# Why does island nucleation give $1-e^{-\pi Jv^2t^3/3}$ for an oxidising Si(111) bilayer, and what is the mean conversion time?

**Question**

I model the oxidation of one Si(111) bilayer in low-pressure O$_2$. Oxide islands nucleate at a constant rate $J$ per unit area and time, and each island's edge moves outward at a constant speed $v$. If I add up the areas of all the discs, I get an oxidised fraction $\pi Jv^2t^3/3$, which grows past 1. How do I account properly for islands that collide, and for the fact that no island can nucleate where the oxide already is? And how long does a site of the bilayer wait, on average, before it is converted?

---

**Answer**

Follow one site instead of the islands. The site is still unoxidised at time $t$ if no nucleation event occurred close enough and early enough to reach it. That turns the collision problem into the probability that a region of space and time is empty.

## Premises

1. The bilayer is a plane, unbounded layer, fully unoxidised at $t=0$. Temperature and O$_2$ pressure are held fixed, and $J$ and $v$ are constants. The layer converts independently of its neighbours above and below.
2. Potential nucleation events form a Poisson process: an event falls in a small area $dA$ during a short time $du$ with probability $J\,dA\,du$, independently of events elsewhere and at other times. An event on unoxidised material starts an island of zero radius. An event on oxide has no effect.
3. An island's edge moves outward along each radius at speed $v$ until it meets other oxide. Along the remaining radii it continues. Oxide does not revert.

Here $J$ has the dimension 1/(area × time), and it counts events per unit of *unoxidised* area.

## Step 1: collisions do not change the arrival time

Let event $i$ occur at position $\mathbf y_i$ and time $u_i$. If nothing were in its way, its edge would reach a point $\mathbf p$ at

$$a_i(\mathbf p)=u_i+\frac{|\mathbf p-\mathbf y_i|}{v}.$$

**Claim.** A site $\mathbf x$ is converted at $T(\mathbf x)=\min_i a_i(\mathbf x)$, where the minimum runs over all potential events, including those that fall on oxide.

*Not earlier.* Every piece of oxide belongs to an island that spread from its nucleus at speed $v$. Hence no point is converted before the smallest of its arrival times.

*Not later.* Let $i$ be the event with the smallest $a_i(\mathbf x)$. It exists with probability 1, because a bounded region of space and time contains finitely many events. Ties have probability zero. Suppose that some point $\mathbf p$ on the straight segment from $\mathbf y_i$ to $\mathbf x$ were oxidised before $a_i(\mathbf p)$. By the first part, another event $j$ would then have $a_j(\mathbf p)<a_i(\mathbf p)$, and the triangle inequality would give

$$a_j(\mathbf x)\le a_j(\mathbf p)+\frac{|\mathbf x-\mathbf p|}{v}<a_i(\mathbf p)+\frac{|\mathbf x-\mathbf p|}{v}=a_i(\mathbf x).$$

This contradicts the choice of $i$. So the whole segment is free when the edge of island $i$ comes along it. The case $\mathbf p=\mathbf y_i$ shows that event $i$ fell on unoxidised material and did start an island. The edge therefore reaches $\mathbf x$ at $a_i(\mathbf x)$, which proves the claim.

This settles both of your worries. Events on oxide may be kept in the count, since they never supply the smallest arrival time, and blocked edges may be treated as if they ran on.

## Step 2: the region that must be empty

By Step 1, $\mathbf x$ is unoxidised at time $t$ if no event satisfies $a_i(\mathbf x)\le t$. An event at time $u$ satisfies this condition if it lies within a distance $v(t-u)$ of $\mathbf x$. The forbidden events thus fill a cone in space and time, whose cross-section at time $u$ is a disc of area $\pi v^2(t-u)^2$. Its volume is

$$V(t)=\int_0^t \pi v^2(t-u)^2\,du=\frac{\pi v^2t^3}{3}.$$

Slicing by distance gives the same volume. An event at distance $r$ has the time window from $0$ to $t-r/v$, so

$$V(t)=\int_0^{vt}2\pi r\left(t-\frac rv\right)dr=\pi v^2t^3-\frac{2\pi v^2t^3}{3}=\frac{\pi v^2t^3}{3}.$$

## Step 3: the oxidised fraction

Divide the cone into $n$ cells of volume $V/n$. For large $n$ each cell is empty with probability $1-JV/n$, up to terms that vanish faster than $1/n$. The cells are independent, so the probability that all are empty is

$$S(t)=\lim_{n\to\infty}\left(1-\frac{JV}{n}\right)^n=e^{-JV(t)}.$$

By premises 1 and 2 every site has the same statistics. The expected oxidised fraction of any fixed patch is therefore the probability that one site has been converted:

$$\boxed{X(t)=1-S(t)=1-\exp\left(-\frac{\pi Jv^2t^3}{3}\right)}$$

Your sum of disc areas is the exponent $JV$. It is the expected number of events that could have reached the site by time $t$, and a number of events may exceed 1. Expanding at short times gives $X\approx JV$, so the sum is the leading term of the fraction.

## Step 4: the mean conversion time

Write $k=\pi Jv^2/3$, so that $S=e^{-kt^3}$. The conversion time $T$ of a site has the probability density

$$f(t)=\frac{dX}{dt}=3kt^2e^{-kt^3}.$$

Since $f=-dS/dt$, integration by parts gives

$$\bar t=\int_0^\infty t f(t)\,dt=\Big[-tS(t)\Big]_0^\infty+\int_0^\infty S(t)\,dt=\int_0^\infty e^{-kt^3}dt.$$

The boundary term is zero at $t=0$ because of the factor $t$, and it vanishes as $t\to\infty$ because the exponential outweighs that factor. Now substitute $z=kt^3$, for which $dt=\tfrac13k^{-1/3}z^{-2/3}dz$:

$$\bar t=\frac{1}{3k^{1/3}}\int_0^\infty z^{-2/3}e^{-z}\,dz=\frac{\tfrac13\Gamma(\tfrac13)}{k^{1/3}}=\frac{\Gamma(\tfrac43)}{k^{1/3}}.$$

The last step uses $\Gamma(q+1)=q\,\Gamma(q)$ with $q=\tfrac13$. Inserting $k$ gives

$$\boxed{\bar t=\Gamma\left(\tfrac43\right)\left(\frac{3}{\pi Jv^2}\right)^{1/3}}$$

Because all sites are equivalent, $\bar t$ is also the expected average of $T$ over the sites of a patch. In this sense it is the mean conversion time of the layer. It is an average over sites, not the time at which the last site of the patch converts.

Two consequences follow:

- **Scaling.** $\bar t\propto J^{-1/3}v^{-2/3}$. An eightfold nucleation rate halves the mean time, while an eightfold edge speed divides it by four.
- **Number of islands.** An event at time $t$ starts an island if its site is still unoxidised, which has probability $S(t)$. The expected number of islands ever formed per unit area is therefore
$$N=J\int_0^\infty S(t)\,dt=J\,\bar t.$$

## Numerical illustration: a model Si(111) bilayer

Take an assumed nucleation rate $J$ = 10⁹ $\mathrm{cm^{-2}\,s^{-1}}$ and an assumed edge speed $v$ = 1 nm/s for the bilayer at fixed temperature and low O$_2$ pressure. The results below belong to this model. The rate constant in the exponent is

$k=\pi Jv^2/3$ = 1.05 × 10⁻⁵ $\mathrm{s^{-3}}$,

and the mean conversion time of a site is

$\bar t=\Gamma(\tfrac43)\,k^{-1/3}$ = 40.8 s.

After an exposure of 60 s, the sum of disc areas per unit layer area is 2.26, which is larger than 1. The oxidised fraction at that time is $X$ = 0.896. At $t=\bar t$ the fraction is 0.509.

The exposure time $t$ is varied in the plot, with $J$ = 10⁹ $\mathrm{cm^{-2}\,s^{-1}}$ and $v$ = 1 nm/s held fixed, to compare the sum of disc areas with the oxidised fraction $X$. The two curves agree at short times, but then the sum crosses 1 and keeps growing, while $X$ bends over and approaches 1 from below. The vertical line marks the mean conversion time $\bar t$.

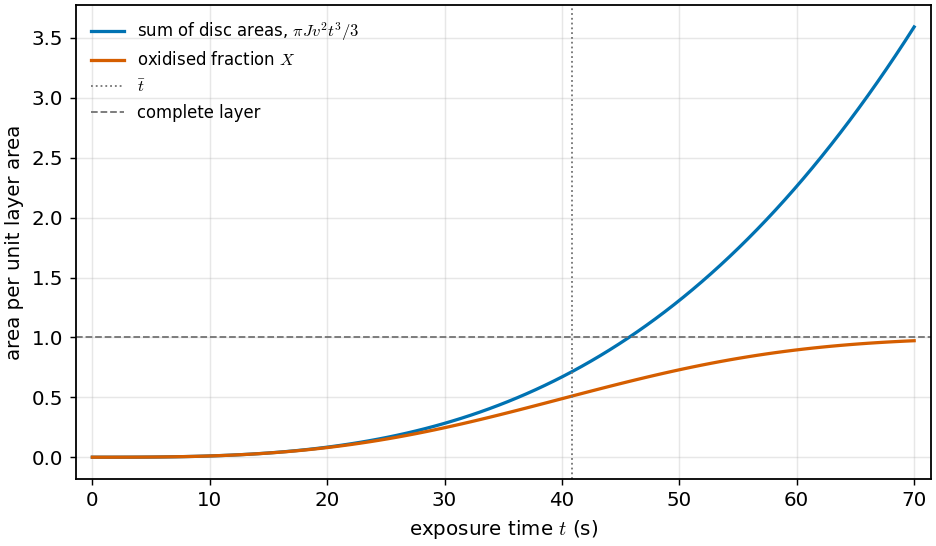

The completed layer has formed from $N=J\bar t$ = 4.08 × 10¹⁰ islands per $\mathrm{cm^2}$, which corresponds to a mean area of 2450 $\mathrm{nm^2}$ per island.